# The headroom premise in pre-rounded force sums

When a GPU accumulates the pair forces on an atom by atomic additions, it adds them in the order in which threads deliver them. With ordinary floating-point addition, that order influences the rounded sum. Pre-rounding removes the influence by cutting every contribution to a common grid before it is added. The proof needs *headroom*: the grid must leave enough leading bits free for the growing sum. This page locates that premise, derives the first correction when it is dropped, and evaluates the correction for a model gate oxide.

## Conventions

- Numbers are binary with $p$ significant bits, and $\mathrm{fl}$ denotes rounding to nearest with ties to even. The unit roundoff is $u=2^{-p}$.
- Operations are carried out as written, without overflow or underflow.
- The contributions are $x_1,\dots,x_n$ with $n\ge 2$. They are one Cartesian component of the pair forces on one atom.
- $F$ is the smallest power of two with $F\ge\max_i|x_i|$.
- The splitting constant is $\sigma=2^mF$, with an integer $m$ such that $1\le m\le p-1$. The number $m$ counts the headroom bits.

For comparison, recursive summation in any order obeys the standard bound

$$|\text{error}|\le (n-1)\,u\sum_i|x_i| .$$

The bound is the same for all orders, but the error itself can differ from one order to another.

## The result with full headroom

Split each contribution as

$$q_i=\mathrm{fl}\big(\mathrm{fl}(\sigma+x_i)-\sigma\big),\qquad r_i=x_i-q_i .$$

**The parts lie on a grid.** Since $|x_i|\le\sigma/2$, the sum $\sigma+x_i$ lies between $\sigma/2$ and $3\sigma/2$. Floating-point numbers have spacing $u\sigma$ from $\sigma/2$ to $\sigma$, and spacing $2u\sigma$ from $\sigma$ to $2\sigma$. The subtraction of $\sigma$ is exact by Sterbenz's lemma, which applies because the two operands differ by at most a factor of two. Therefore

- a positive $x_i$ gives an *even* multiple of $u\sigma$, with $|r_i|\le u\sigma$;
- a negative $x_i$ gives an integer multiple of $u\sigma$, even or odd, with $|r_i|\le u\sigma/2$.

The remainder $r_i$ is the rounding error of one floating-point addition. Such an error is itself a floating-point number, so $r_i$ is computed exactly.

**The parts are bounded.** The numbers $\sigma\pm F$ are representable, and rounding is monotone. Hence $|q_i|\le F=2^{-m}\sigma$.

**The sums are exact.** This is where headroom enters. Any intermediate result, in any order or reduction tree, is the sum of a subset of the parts. It is an integer multiple of $u\sigma$, and its magnitude is at most

$$nF=n\,2^{-m}\sigma .$$

If

$$2^m\ge n,$$

the magnitude is at most $\sigma=2^p\,u\sigma$. All integers of magnitude up to $2^p$ are representable with $p$ bits. By induction each addition is exact, and the total does not depend on the order.

**More levels recover the remainders.** Apply the same split to the $r_i$, with $\sigma_1=\sigma$ and $\sigma_{k+1}=2^m u\,\sigma_k$. After $K$ levels each remainder is at most

$$u\sigma_K=F\,(2^m u)^K .$$

Choose the smallest $m$ with $2^m\ge n$. Then $2^m<2n$ and $F<2\max_i|x_i|$, so the truncation error obeys

$$\Big|\sum_i x_i-\sum_{k=1}^{K}T_k\Big|\le nF(2^mu)^K<2n\,(2nu)^K\max_i|x_i| ,$$

where $T_k$ is the exact total of level $k$. The final addition of the $T_k$ in a fixed order brings its own rounding errors. Those errors are the same for every order of the contributions.

## Dropping the premise

Now let $2^m<n$. The split is unchanged: the parts still lie on the grid, and the remainders are still exact. The step that breaks is the exactness of the sums, because an intermediate result may exceed $\sigma$.

Measure sums in units of $u\sigma$, so that they are integers. Consider one addition whose exact result is the integer $N$, with

$$2^p\le|N|\le 2^{p+1}.$$

In this range the representable numbers are the even integers. There are two cases:

- If $N$ is even, it is stored exactly.
- If $N$ is odd, it is halfway between two representable neighbours. The tie rule selects the one with an even last significand bit, which is the multiple of 4.

Thus $N\equiv1\pmod 4$ is rounded down by 1, and $N\equiv3\pmod 4$ is rounded up by 1. Both cases are contained in

$$\text{stored value}=N-\sin\frac{\pi N}{2}.$$

If no intermediate result exceeds $2\sigma$ in magnitude, the level total acquires the error

$$\delta=u\sigma\,E,\qquad E=-\sum_{j}\sin\frac{\pi N_j}{2},$$

where $j$ runs over the additions that land beyond $\sigma$. This is the first correction. It depends on the order, because the order determines which additions land there and with which $N_j$. With $L$ such additions, $|\delta|\le L\,u\sigma$.

### A five-term example

Take $p=4$ and $\sigma=16$, so that $u\sigma=1$. Let the parts be $8,\,8,\,4,\,-3,\,-8$. The largest magnitude is $\sigma/2$, so $m=1$, and the premise $2^m\ge n$ fails for five terms.

- In the order $8,-8,8,-3,4$ the intermediate results are $8,0,8,5,9$. All are exact, and the total is 9.
- In the order $8,8,4,-3,-8$ the sums first reach 20. The next result is 17, which is stored as 16. The total is 8.

The same five parts give two different totals.

### Size of the correction

Suppose that $L$ additions land beyond $\sigma$, and that each adds a negative part. Let the last two bits of these parts be independent and uniformly distributed. Then $N_j$ modulo 4 is uniform whatever the earlier sums were, and each addition contributes

$$-1,\;0,\;+1\quad\text{with probabilities}\quad \tfrac14,\;\tfrac12,\;\tfrac14 .$$

The contributions are independent, with mean zero and variance $\tfrac12$. If $L$ is fixed and all other additions are exact, then

$$\boxed{\;\delta_{\rm rms}=u\sigma\sqrt{L/2}\;}$$

The probability of no net error also follows. Each contribution has the distribution of two fair coins worth $\pm\tfrac12$ each. The error $E$ vanishes when exactly $L$ of the $2L$ coins are positive, so

$$P(E=0)=\binom{2L}{L}\,4^{-L}.$$

### More levels do not remove it

The remainders $r_i$ are fixed by the split, before any summation takes place. The error $\delta$ arises later, while the $q_i$ are being added, and no $r_i$ contains it. A second level therefore reduces the truncation bound and leaves $\delta$ in place.

## Size in a model gate oxide

Consider molecular dynamics of a model gate oxide, with forces accumulated by atomic additions in a format with $p=$ 24 bits. Here $u=$ 5.96 × 10⁻⁸. The following force data are assumed and define the model:

- One silicon atom receives $n=$ 1000 contributions along $x$, half of them positive and half negative.
- The largest magnitude is $f=$ 3 eV/Å, which gives $F=$ 4 eV/Å.
- The headroom is $m=$ 8 bits, so $\sigma=$ 1024 eV/Å. Full headroom would need 10 bits.
- In units of $u\sigma$, the magnitude $f$ is the even integer $Q=$ 49152. Positive parts are $Q$ or $Q-2$. Negative parts are $-(Q-s)$, where $s$ is 0, 1, 2 or 3 with equal probability, independently for each part.

Compare two arrival orders.

**Alternating signs.** Each positive part is followed by a negative one. The sums stay below $\sigma$ in magnitude, and the total is exact.

**Positive parts first.**  The sum climbs to about $nf/2=$ 1500 eV/Å, which lies between $\sigma$ and $2\sigma$. The climb is exact, because all positive parts are even. The descent begins from an even number and adds parts that may be odd, so rounding errors occur there.

After some of the negative parts have been added, let $k$ positive parts remain uncompensated. The sum is then close to $kf$, and it lies beyond $\sigma$ when $kf>\sigma$. The variations in the last bits and the accumulated rounding errors are too small to change this count for the chosen data. As $k$ runs down from $n/2-1$, the number of additions landing beyond $\sigma$ is

$$L=\frac n2-1-\Big\lfloor\frac{\sigma}{f}\Big\rfloor ,$$

which equals 158. The grid unit is $u\sigma=$ 6.10 × 10⁻⁵ eV/Å, and the correction is

$$\delta_{\rm rms}=u\sigma\sqrt{L/2},$$

or 5.42 × 10⁻⁴ eV/Å. The two orders give the same first-level total with probability 0.0448.

For an assumed time step $\Delta t=$ 1 fs and a silicon mass $M=$ 28.085 amu, this force difference changes the velocity by $\delta_{\rm rms}\Delta t/M=$ 0.0186 m/s in one step.

### Comparison with truncation

The table compares the correction with the truncation bounds for one and two levels. In every row the second level has full headroom, $\sigma_2=2^{m_2}u\sigma_1$ with $m_2=$ 10, so its total is exact. The bounds are $nu\sigma_1$ and $nu\sigma_2$. The correction refers to the order with positive parts first. All entries except $m$ are in eV/Å.

| $m$ | $\sigma_1$ | $\delta_{\rm rms}$ | bound, one level | bound, two levels |
|---|---|---|---|---|
| 8 | 1024 | 5.42 × 10⁻⁴ | 0.0610 | 3.73 × 10⁻⁶ |
| 9 | 2048 | 0 | 0.122 | 7.45 × 10⁻⁶ |
| 10 | 4096 | 0 | 0.244 | 1.49 × 10⁻⁵ |

In the first row the correction is smaller than the one-level truncation bound. An accuracy check against that bound would not reveal it, although a bitwise comparison of two runs could. With two levels the relation is reversed: the correction is 146 times the truncation bound. 

For reference, the bound for recursive summation, with $\sum_i|x_i|\le nf$, is 0.179 eV/Å.

## A weaker premise that suffices

The middle row has fewer headroom bits than $2^m\ge n$ demands, yet its correction is zero. The reason is that the proof needs a bound on subset sums, and $nF$ is a coarse one. Define

$$P_+=\sum_{q_i>0}q_i,\qquad P_-=\sum_{q_i<0}|q_i| .$$

Each subset sum lies between $-P_-$ and $P_+$. Exactness in any order therefore follows from

$$\sigma\ge\max(P_+,P_-).$$

In the model, both $P_+$ and $P_-$ are at most $nf/2$, and 9 headroom bits satisfy this condition. The saving relies on knowing the balance of signs. If all 1000 contributions could have the same sign, the subset sums could reach $nf=$ 3000 eV/Å, and that value of $\sigma$ would no longer be covered by the proof.

The rms correction stays at zero well beyond $n=2^m$ and rises only once $nf/2$ exceeds $\sigma$. The curve shows $\delta_{\rm rms}$ of the first level against the number of contributions $n$ in the model, for the order with positive parts first, with $p=$ 24, $m=$ 8 and $f=$ 3 eV/Å held fixed. Between the two vertical lines the premise $2^m\ge n$ fails, but the weaker premise still holds.

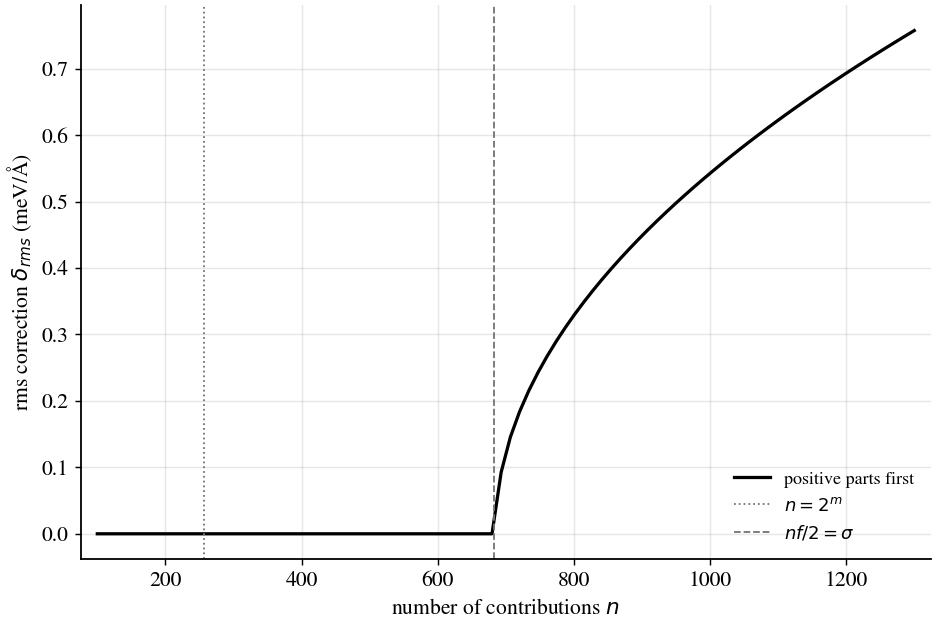

The condition must be checked at each level separately. The signs of the remainders $r_i$ do not follow the signs of the $x_i$, so a balance of the forces does not imply a balance of the remainders. This is why the second level above keeps $2^{m_2}\ge n$.

## Exercise: negative parts first

Reverse the second arrival order, so that all negative parts come first. How many additions can be rounded, and what is the rms correction?

**Solution.** The sum now descends to about $-nf/2$. Every negative part whose addition lands beyond $-\sigma$ can cause a rounding error. The peak itself is reached by such an addition, so the count is

$$L'=\frac n2-\Big\lfloor\frac{\sigma}{f}\Big\rfloor=L+1 .$$

On the way back, even parts are added to even stored sums, and these additions are exact. The rms correction is $u\sigma\sqrt{L'/2}=$ 5.44 × 10⁻⁴ eV/Å.

## Checklist for a force kernel

1. Fix $\sigma$ from a bound on $\max_i|x_i|$ that is the same for all threads and all arrival orders.
2. Take $2^m\ge n$, or prove $\sigma\ge\max(P_+,P_-)$ for the level in question.
3. Choose the number of levels from the truncation bound $nu\sigma_K$.
4. Add the level totals in a fixed order.

Step 2 secures order independence, and step 3 limits the truncation error. Extra levels cannot compensate for missing headroom in the first one.